A metal binds one ligand, and only the complex absorbs light. We prepare two solutions, the second with three times the free ligand of the first, and divide their absorbances, $y_2/y_1$. The unknown absorptivity cancels, leaving the ratio of complexed fractions, $c_2/c_1$. Here is that ratio for every binding constant $\beta$, with four supposed readings, all equally precise.

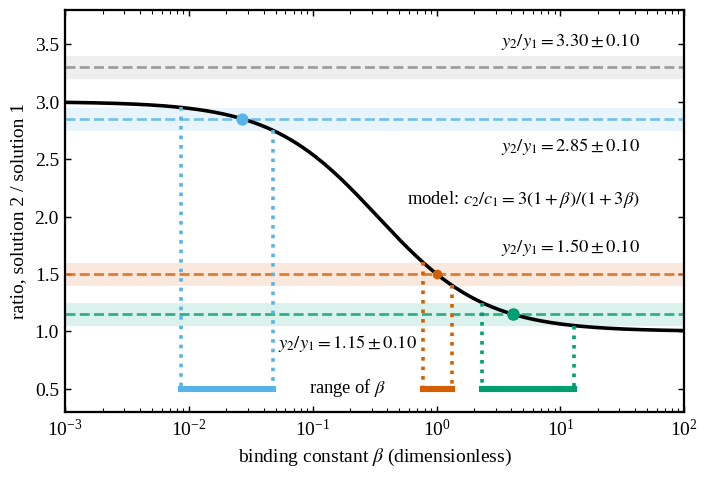

Look at the bars along the bottom. The orange one spans less than a factor of two in $\beta$. The blue one runs from about 0.009 to 0.05, a factor of more than five. Same error in the ratio, so where did the knowledge go?

Follow the blue dotted lines up: the curve is flattening. Binding is so weak that nearly all the metal is free, and three times the ligand makes almost three times the complex, whatever $\beta$ is.

Now lay the blue bar over the green one and compare lengths. Here the cause is the opposite: nearly all the metal is already bound, so extra ligand changes little.

Knowledge of $\beta$ survives in between, where the metal is partly bound. Find the steepest point, at height 2, and read down: that's the $\beta$ this pair of solutions measures with the smallest relative error.

And the grey band? Tripling the ligand can't more than triple this complex. No $\beta$ fits, so question the model or the data.